\section*{Roughness loss for exponential correlation}

\subsection*{Statement}

A scalar guided field $\psi=\varphi(x)e^{i\beta z}$, with time factor $e^{-i\omega t}$ and $\int\varphi^2\,dx=1$, travels in a planar guide of core index $n_1$ and outer index $n_2$. Let $k_0=2\pi/\lambda$, $k_2=n_2k_0<\beta$ and $\gamma=\sqrt{\beta^2-k_2^2}$. One wall is displaced by a stationary random function $f(z)$ of zero mean with
\begin{equation}
R(u)=\langle f(z)f(z+u)\rangle=\sigma^2e^{-|u|/L_c}.
\end{equation}
The guided power decays as $e^{-\alpha z}$. To lowest order in $f$, and with the scattered field taken to propagate in a homogeneous medium of index $n_2$, the loss per wall is
\begin{equation}
\alpha=C L_c\,\mathrm{Im}\left\{\left[(\beta L_c-i)^2-(k_2L_c)^2\right]^{-1/2}\right\},
\qquad
C=\frac{k_0^4(n_1^2-n_2^2)^2\varphi_w^2\sigma^2}{2\beta},
\end{equation}
where $\varphi_w$ is the field at the wall and the root has positive real part. At fixed $\sigma$ and fixed guide,
\begin{equation}
\alpha\to C L_c\quad(L_c\to0),\qquad
\alpha\to\frac{C\beta}{\gamma^3L_c}\quad(L_c\to\infty).
\end{equation}
Between these limits lies a single maximum, at a length $L_*$. A longer correlation length raises the loss below $L_*$ and lowers it above.

\subsection*{Setting}

A resist-reflowed silicon ridge at a wavelength of 1550 nm has $L_c=$ 500 nm. Its lateral confinement is modelled by a planar guide with assumed effective indices $n_1=$ 2.9 under the ridge and $n_2=$ 2.8 beside it, an assumed width $w=$ 1000 nm and an assumed roughness $\sigma=$ 2 nm. Reflow is modelled as a change of correlation length from an assumed $L_0=$ 50 nm to $L_c$, with $\sigma$ and the guide unchanged.

The even mode obeys
\begin{equation}
\kappa\tan\frac{\kappa w}{2}=\gamma,\qquad
\kappa^2=n_1^2k_0^2-\beta^2,\qquad
\varphi_w^2=\frac{\cos^2(\kappa w/2)}{w/2+1/\gamma}.
\end{equation}
The first relation matches the field and its slope at the wall; the last follows from the normalisation. They give $\beta/k_0=$ 2.864.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong.} Before reflow, the closed form gives a loss of 0.00966 dB/cm per wall. A longer correlation length always lowers the loss, in inverse proportion, so that
\begin{equation}
\alpha_{\rm wrong}(L_c)=\alpha(L_0)\,\frac{L_0}{L_c}.
\end{equation}
Reflow therefore reduces the loss to 9.66 × 10⁻⁴ dB/cm per wall.

\subsection*{Symptom}

The answer is smaller than the loss into forward directions alone. The proof below writes the loss as an integral over the radiation angle $\theta$:
\begin{equation}
\alpha=\frac{C L_c}{\pi}\int_0^\pi
\frac{d\theta}{1+L_c^2(\beta-k_2\cos\theta)^2}.
\end{equation}
For $0\le\theta\le\pi/2$ the bracket lies between 0 and $\beta$. Keeping this half of the range gives
\begin{equation}
\alpha\ge\frac{C L_c}{2(1+\beta^2L_c^2)}.
\end{equation}
In the setting this lower bound is 0.00189 dB/cm, which exceeds the wrong answer.

\subsection*{Faulty line}

The fault is the proportionality $\alpha\propto1/L_c$ in the expression for $\alpha_{\rm wrong}$. It comes from dropping the 1 in the denominator of the angular integral, which requires $(\beta-k_2)L_c\gg1$ if it is to hold at every angle. Here $(\beta-k_2)L_c=$ 0.130 after reflow, and it is smaller still before reflow. Near $\theta=0$ the dropped term is the larger one.

\subsection*{Mended derivation}

\textbf{Radiated power.} To first order, the wall displacement changes $n^2$ by $(n_1^2-n_2^2)f(z)\delta(x-x_w)$. The scattered field then obeys
\begin{equation}
(\nabla^2+k_2^2)\psi_s=-K f(z)e^{i\beta z}\delta(x-x_w),
\qquad K=k_0^2(n_1^2-n_2^2)\varphi_w.
\end{equation}
A source component $s_q e^{iqz}\delta(x-x_w)$ on the right, with a minus sign in front, produces the outgoing field
\begin{equation}
\frac{i s_q}{2p_q}e^{iqz+ip_q|x-x_w|},\qquad p_q=\sqrt{k_2^2-q^2}.
\end{equation}
With power flux measured by $\mathrm{Im}(\psi^*\nabla\psi)$, its two sides carry away $|s_q|^2/(2p_q)$ per unit length when $|q|<k_2$. Components with $|q|>k_2$ are evanescent and carry no transverse power. The guided power in the same measure is $\beta$. Averaging over the roughness and setting $q=k_2\cos\theta$ gives
\begin{equation}
\alpha=\frac{K^2}{\beta}\int_{-k_2}^{k_2}\frac{dq}{2\pi}\,
\frac{S(\beta-q)}{2p_q}
=\frac{K^2}{4\pi\beta}\int_0^\pi S(\beta-k_2\cos\theta)\,d\theta,
\end{equation}
with the spectrum
\begin{equation}
S(\Omega)=\int_{-\infty}^{\infty}R(u)e^{i\Omega u}\,du
=\frac{2\sigma^2L_c}{1+\Omega^2L_c^2}.
\end{equation}
Insertion of $S$ yields the angular integral used above.

\textbf{Closed form.} For real $y$, $1/(1+y^2)=\mathrm{Im}[1/(y-i)]$. Set $a=\beta L_c-i$ and $b=k_2L_c$. Then
\begin{equation}
\int_0^\pi\frac{d\theta}{a-b\cos\theta}
=\frac{\pi}{\sqrt{a^2-b^2}}.
\end{equation}
This standard integral holds for real $a>b>0$. Both sides are analytic for $\mathrm{Re}\,a>b$, where $a^2-b^2$ never meets the negative real axis, so it continues to the complex $a$ needed here with the root of positive real part. Its imaginary part gives the stated loss.

\textbf{Limits.} As $L_c\to0$, the angular integral tends to $\pi$, hence $\alpha\to C L_c$. As $L_c\to\infty$, $L_c^2$ times the integral tends to
\begin{equation}
\int_0^\pi\frac{d\theta}{(\beta-k_2\cos\theta)^2}
=\frac{\pi\beta}{\gamma^3},
\end{equation}
which gives the long-correlation limit.

\textbf{Turning length.} Put $s=1/L_c$ and $\zeta=\beta-is$. Then
\begin{equation}
\alpha=C\,\mathrm{Im}\,(\zeta^2-k_2^2)^{-1/2},\qquad
\frac{d\alpha}{ds}=C\,\mathrm{Re}\left[\zeta(\zeta^2-k_2^2)^{-3/2}\right].
\end{equation}
At a stationary point the bracket is imaginary, so its square is real. With $t=s^2$ this condition becomes
\begin{equation}
2t^3+(2\beta^2+3k_2^2)t^2-2\beta^2(\beta^2-3k_2^2)t
-\gamma^4(2\beta^2+k_2^2)=0.
\end{equation}
Whatever the sign of the linear term, the coefficients change sign once. By Descartes' rule there is one positive root $t_*$. Since $\alpha$ is positive and vanishes in both limits, this root marks its single maximum, at $L_*=1/\sqrt{t_*}$.

\subsection*{Size of the error}

The model ridge has $L_*=$ 2193 nm. Both correlation lengths lie below it, so lengthening the correlation raises the loss:

\begin{center}
\begin{tabular}{lc}
\hline
Case & Loss per wall (dB/cm)\\
\hline
Before reflow & 0.00966\\
After reflow, wrong attempt & 9.66 × 10⁻⁴\\
After reflow, closed form & 0.0267\\
\hline
\end{tabular}
\end{center}

The loss grows by a factor of 2.76, whereas the wrong attempt multiplies it by 0.100. The wrong attempt therefore underestimates the loss after reflow by a factor of 27.6. These values belong to the model with its assumed indices, width and roughness; the factors do not depend on $\sigma$, which cancels.

The faulty step, $\alpha\propto1/L_c$ starting from $L_0=$ 50 nm, is plotted against the closed form as a function of $L_c$, with the model guide and $\sigma=$ 2 nm held fixed. The two agree at $L_0$, but the closed form then rises to its maximum at $L_*$ while the wrong attempt falls throughout. Beyond $L_*$ the true loss also falls, yet it stays far above the wrong line.

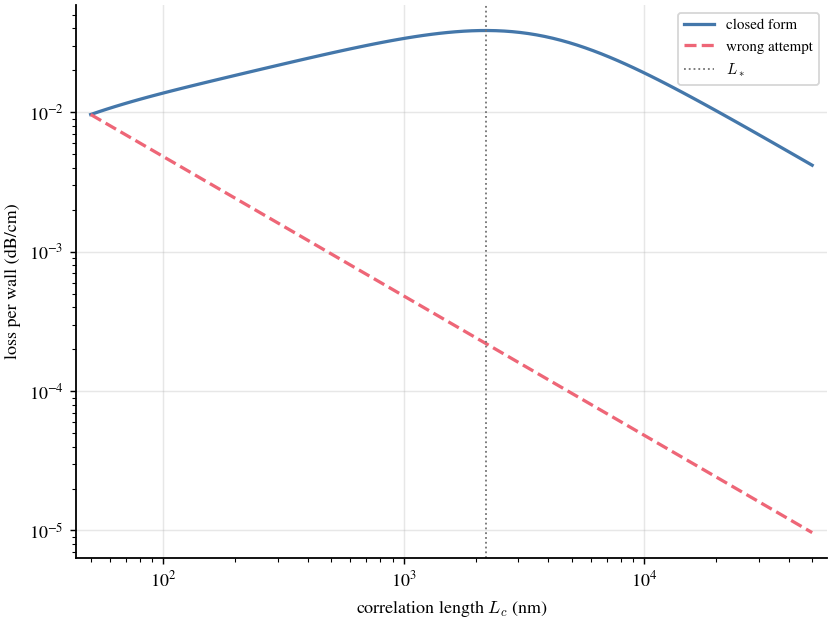

